NEIGHBOUR-PATTERN DEPENDENCE OF LATERAL RELAXATION
Margin comments on a charge-trap string

The statement under comment: Charge diffuses linearly along a continuous nitride with cell pitch P and gate length L. If every cell is programmed, the density under a gate relaxes to the fraction L/P of its initial value, with slowest rate 4π²D/P². If programmed and empty cells alternate, the density relaxes to the fraction L/(2P) of the initial programmed value, with slowest rate π²D/P².

CONVENTIONS

[1] On "density".
Let n(x,t) be the density of stored electrons, with x measured along the string from the centre of a programmed gate. At t = 0 it equals n₀ under each programmed gate and zero elsewhere, with 0 < L < P. The diffusion coefficient D is constant, and the density obeys

∂n/∂t = D ∂²n/∂x².

The quantity followed is the average over the programmed gate, divided by n₀:

g(t) = (1/(n₀L)) ∫ n(x,t) dx, from x = −L/2 to L/2.

Thus g(0) = 1. "Relaxes to a fraction" refers to g(t → ∞). "Slowest rate" means the smallest Γ for which a term e^(−Γt) appears in g(t) with a nonzero coefficient.

[2] On "pattern".
The string is endless and its pattern repeats with period Λ. The all-programmed pattern has Λ = P. The alternating pattern has Λ = 2P, because a shift by P exchanges programmed and empty cells. Each period holds one programmed gate. With r = L/Λ, both cases become one problem, in which 0 < r < 1.

FIRST DERIVATION: HARMONICS OF THE PERIODIC STRING

[3] On "each harmonic decays by itself".
Set kₘ = 2πm/Λ and define, for each integer m,

cₘ(t) = (1/Λ) ∫ n(x,t) e^(−ikₘx) dx, over one period.

Differentiate with respect to t, insert the diffusion equation and integrate by parts twice. The boundary terms cancel, since n, ∂n/∂x and the exponential take equal values at the two ends of a period. What remains is

dcₘ/dt = −D kₘ² cₘ, hence cₘ(t) = cₘ(0) e^(−Dkₘ²t).

For m = 0 this says that the mean density is conserved.

[4] On "the initial coefficients".
The initial density is even in x, so the sine part of the integral vanishes:

cₘ(0) = (n₀/Λ) ∫ cos(kₘx) dx, from −L/2 to L/2,
      = n₀ sin(πmr)/(πm) for m ≠ 0,

and c₀ = n₀r. Adding the terms m and −m gives, for t > 0,

n(x,t)/n₀ = r + Σ [2 sin(πmr)/(πm)] cos(kₘx) e^(−Dkₘ²t), m = 1, 2, 3, …

[5] On "the density under the gate".
The average of cos(kₘx) over the gate is sin(πmr)/(πmr). Therefore

g(t) = r + Σ Wₘ e^(−m²Γ₁t),
Wₘ = 2 sin²(πmr)/(π²m²r),
Γ₁ = 4π²D/Λ².

[6] On "the slowest rate is really present".
A decay rate belongs to the result if its weight is nonzero. Since 0 < r < 1, sin(πr) is positive and so is W₁. The other weights are positive or zero.

Their sum follows from Parseval's theorem for the initial density. The mean of n²/n₀² over a period is r, and the theorem equates it to r² + Σ 2 sin²(πmr)/(π²m²). The last sum is r Σ Wₘ, so Σ Wₘ = 1 − r. Because e^(−m²Γ₁t) ≤ e^(−Γ₁t), the deviation is enclosed from both sides:

W₁ e^(−Γ₁t) ≤ g(t) − r ≤ (1 − r) e^(−Γ₁t).

This proves both the limit r and the slowest rate Γ₁.

[7] On "insert the two patterns".
All programmed, Λ = P: g(∞) = L/P and Γ₁ = 4π²D/P².
Alternating, Λ = 2P: g(∞) = L/(2P) and Γ₁ = π²D/P².
Doubling the period halves the final fraction and divides the slowest rate by four.

SECOND DERIVATION: LAPLACE TRANSFORM OF A CLOSED HALF PERIOD

[8] On "cut the string at its mirror planes".
The initial pattern is symmetric about x = 0. It is also symmetric about x = ℓ = Λ/2, which is the middle of a gap in the all-programmed string and the centre of an empty gate in the alternating one. Diffusion preserves these symmetries, so ∂n/∂x = 0 at both planes for t > 0. It suffices to solve on 0 < x < ℓ with no flux through the ends. Charge initially fills 0 < x < a, where a = L/2. Note that a/ℓ = r.

[9] On "solve the transformed equation".
Define N(x,s) = ∫ n(x,t) e^(−st) dt from 0 to ∞, and q² = s/D. The transform of the diffusion equation is

D N″ − sN = −n₀ for x < a,
D N″ − sN = 0 for x > a.

The solutions with zero slope at the ends are

N = n₀/s + A cosh(qx) for x < a,
N = B cosh(q(ℓ − x)) for x > a.

Density and flux are continuous at x = a for t > 0, so N and N′ match there:

n₀/s + A cosh(qa) = B cosh(q(ℓ − a)),
A sinh(qa) = −B sinh(q(ℓ − a)).

Eliminate A and use the addition theorem for sinh(qa + q(ℓ − a)):

B = n₀ sinh(qa)/(s sinh(qℓ)),
A = −n₀ sinh(q(ℓ − a))/(s sinh(qℓ)).

[10] On "average before inverting".
The average of N over 0 < x < a, divided by n₀, is the transform of g(t):

G(s) = (1/s) [1 − sinh(qa) sinh(q(ℓ − a))/(qa sinh(qℓ))].

Replacing q by −q leaves G unchanged. The square root in q = √(s/D) therefore produces no branch cut, and the singularities of G in the s plane are poles.

[11] On "the final value is a residue".
As s → 0, each sinh may be replaced by its argument. The bracket tends to 1 − (ℓ − a)/ℓ = a/ℓ. The pole at s = 0 is simple and contributes the constant a/ℓ = r to g(t).

[12] On "the rates are the other poles".
The zeros of sinh(qℓ) away from q = 0 lie at q = ±iπm/ℓ, so the remaining possible poles are

sₘ = −π²m²D/ℓ², m = 1, 2, 3, …

Near sₘ the denominator is controlled by d sinh(qℓ)/ds = ℓ cosh(qℓ)/(2Dq). The residue of G is thus

Rₘ = −2D sinh(qa) sinh(q(ℓ − a))/(sₘ aℓ cosh(qℓ)), at q = iπm/ℓ.

There the product of the two sinh factors equals (−1)ᵐ sin²(πma/ℓ), and cosh(qℓ) equals (−1)ᵐ. Inserting sₘ gives

Rₘ = 2 sin²(πma/ℓ)/(π²m²a/ℓ).

R₁ is positive because 0 < a < ℓ. The first pole is therefore present and sets the slowest rate, π²D/ℓ².

[13] On "close the contour".
The inversion integral may be closed to the left along circles on which |q|ℓ = ρ = (M + ½)π, with M a positive integer. Write the product of sinh factors in G as ½[cosh(qℓ) − cosh(q(ℓ − 2a))]. Each cosh is at most cosh(ℓ Re q) in magnitude, while

|sinh(qℓ)|² = sinh²(ℓ Re q) + sin²(ℓ Im q).

If |ℓ Re q| ≥ 1, then cosh(ℓ Re q)/|sinh(qℓ)| is at most coth 1. If |ℓ Re q| < 1, then |ℓ Im q| differs from ρ by less than 1, so |sin(ℓ Im q)| exceeds cos 1 and the ratio is again bounded. Both bounds are independent of M. Hence |G| is at most a constant divided by |s| on these circles. By Jordan's lemma the arc integrals vanish for t > 0 as M → ∞, and

g(t) = a/ℓ + Σ Rₘ e^(−π²m²Dt/ℓ²).

[14] On "insert the two half periods".
All programmed, ℓ = P/2: the constant is L/P and the slowest rate is 4π²D/P².
Alternating, ℓ = P: the constant is L/(2P) and the slowest rate is π²D/P².

WHAT THE NEIGHBOUR CONTRIBUTES

[15] On "neighbour-pattern dependence".
Let e(t) be the average under an initially empty gate of the alternating string, also divided by n₀. Its centre lies at x = P = Λ/2, where the m-th cosine acquires the factor (−1)ᵐ. Thus

e(t) = r + Σ (−1)ᵐ Wₘ e^(−m²π²Dt/P²), with r = L/(2P).

The equation is linear, and the all-programmed pattern is the alternating pattern plus its copy shifted by P. Therefore

g(all programmed) = g(alternating) + e.

The difference between the two programmed-cell averages equals the charge that has reached an empty neighbour, in the same normalisation. The difference g(alternating) − e contains the odd m alone. The slow rate π²D/P² thus describes the equalisation of programmed and empty neighbours, a process without counterpart when all cells start alike.

[16] On "a string of 60 nm pitch".
Consider a model string with a silicon-rich nitride storage layer, an assumed gate length of 36 nm and an assumed diffusion coefficient of 10⁻¹⁸ cm²/s. The formulas give:

All programmed: final fraction 0.600; slowest rate 1.10 × 10⁻⁶ s⁻¹; time constant 9.12 × 10⁵ s.
Alternating: final fraction 0.300; slowest rate 2.74 × 10⁻⁷ s⁻¹; time constant 3.65 × 10⁶ s.

After 3 × 10⁶ s the complete sums give g = 0.611 for the all-programmed string and g = 0.500 for the programmed cells of the alternating string. The empty cells have reached e = 0.111. These values belong to the model, since they rest on the assumed L and D.

The plot below shows the three gate averages against time, with P = 60 nm, L = 36 nm and D = 10⁻¹⁸ cm²/s held fixed. The all-programmed average soon levels off at L/P = 0.600. In the alternating string the programmed and empty gates approach their common value L/(2P) = 0.300 from above and below, and take longer to do so.

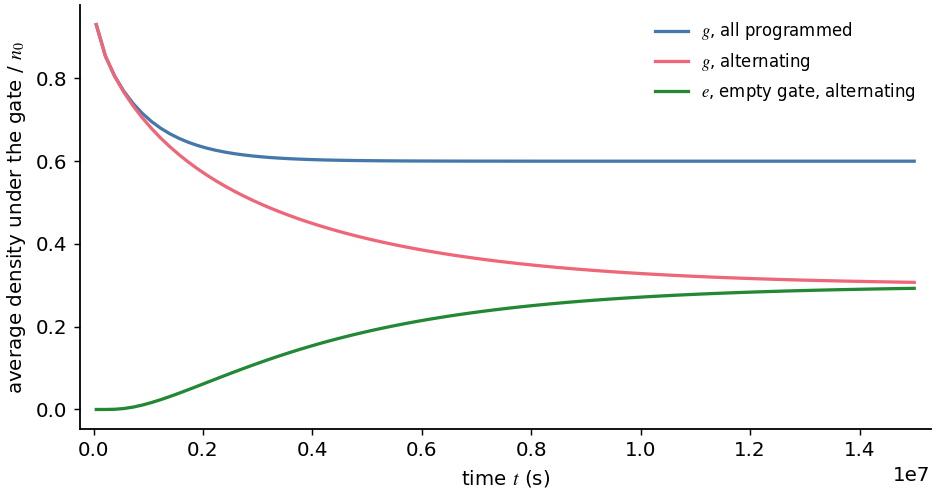

WHAT EACH ROUTE ASSUMES

[17] Shared premises.
Both routes take one-dimensional diffusion with constant D, no drift in an electric field, and no loss of charge out of the nitride. Both take equal, uniformly filled programmed gates with sharp edges, and an endless repeating pattern.

[18] The harmonic route.
It uses periodicity to remove the boundary terms, and Fourier's and Parseval's theorems to rebuild the density and sum the weights. The decay law of comment [3] needs no mirror symmetry. An asymmetric initial profile with the same period would change the coefficients cₘ(0), while the rates Dkₘ² would stay.

[19] The Laplace route.
It uses mirror symmetry to replace the endless string by a closed half period, continuity of density and flux at the gate edge, and the inversion theorem with the bound of comment [13]. It does not expand the initial density in harmonics. Since it works with zero flux at x = 0 and x = ℓ, its result also holds for a finite piece of nitride whose closed ends lie at such mirror planes.